A ribbon cut from a two-dimensional topological insulator has states running along both edges. In an infinitely wide sample, the levels of the two edges cross at $k_x=0$. At finite width $W$ they mix, and a gap opens. The figure shows this gap, calculated for hard-walled ribbons in the BHZ lattice model (one electron-like and one hole-like band per spin). The mass term $M$ is negative here, which means inverted bands, and the bulk gap is $2|M|$.

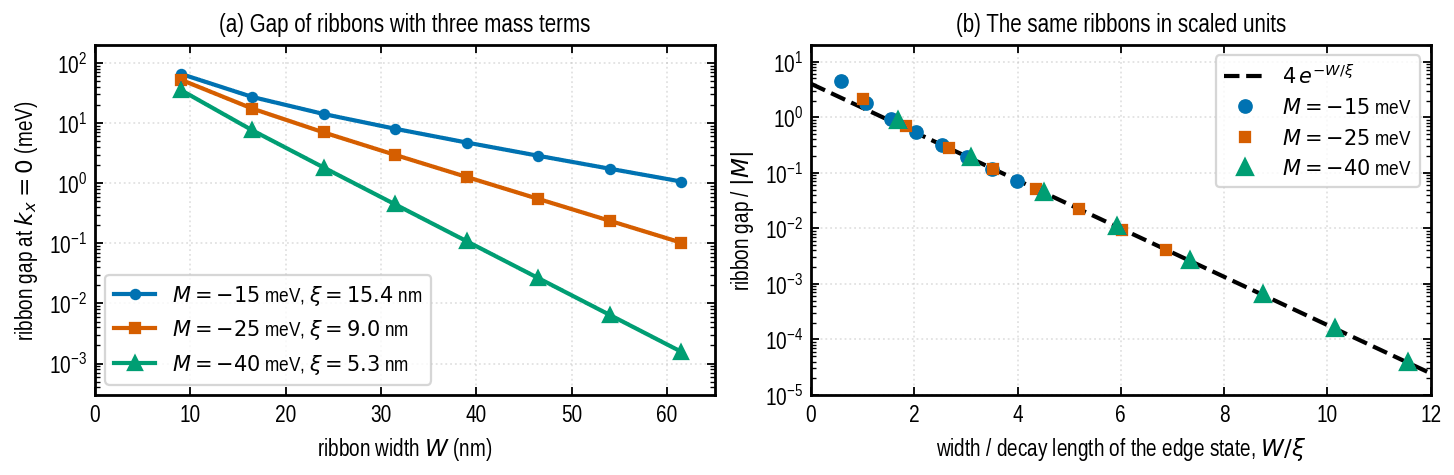

Follow the right-hand end of panel (a) from blue to green. The bulk gap grows from 30 to 80 meV, yet the ribbon gap collapses. The reason is the decay length $\xi$ of the edge-state amplitude, which shrinks as $|M|$ grows. Two tails, $e^{-y/\xi}$ from one edge and $e^{-(W-y)/\xi}$ from the other, have a product proportional to $e^{-W/\xi}$ at every position $y$ across the ribbon. This factor controls the mixing.

Panel (b) tests the idea. Here $\xi$ comes from the edge state itself, not from a fit to the gaps, and the three sets fall together along

$$E_{\text{gap}}\approx 4|M|\,e^{-W/\xi}.$$

The points at the far left rise above the line: there the ribbon is about as narrow as the edge state is deep, and the picture of two weakly overlapping tails fails.

Now take a mass that was not drawn, $M=-20$ meV, and ask how wide the ribbon must be for a gap of 0.1 meV. First find $\xi$. In the legend of panel (a), the product $\xi|M|$ changes slowly: 231 meV nm for blue, 225 for orange. A value midway, 228, gives $\xi\approx 11.4$ nm. Next, the target ratio is $0.1/20=5\times10^{-3}$. Find that height in panel (b), go across to the dashed line, read $W/\xi$ below it and multiply by $\xi$. You should arrive near 76 nm.

Each further tenfold reduction of the gap costs $\xi\ln 10\approx 26$ nm of width.

A run of the calculation behind this took 0.21 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
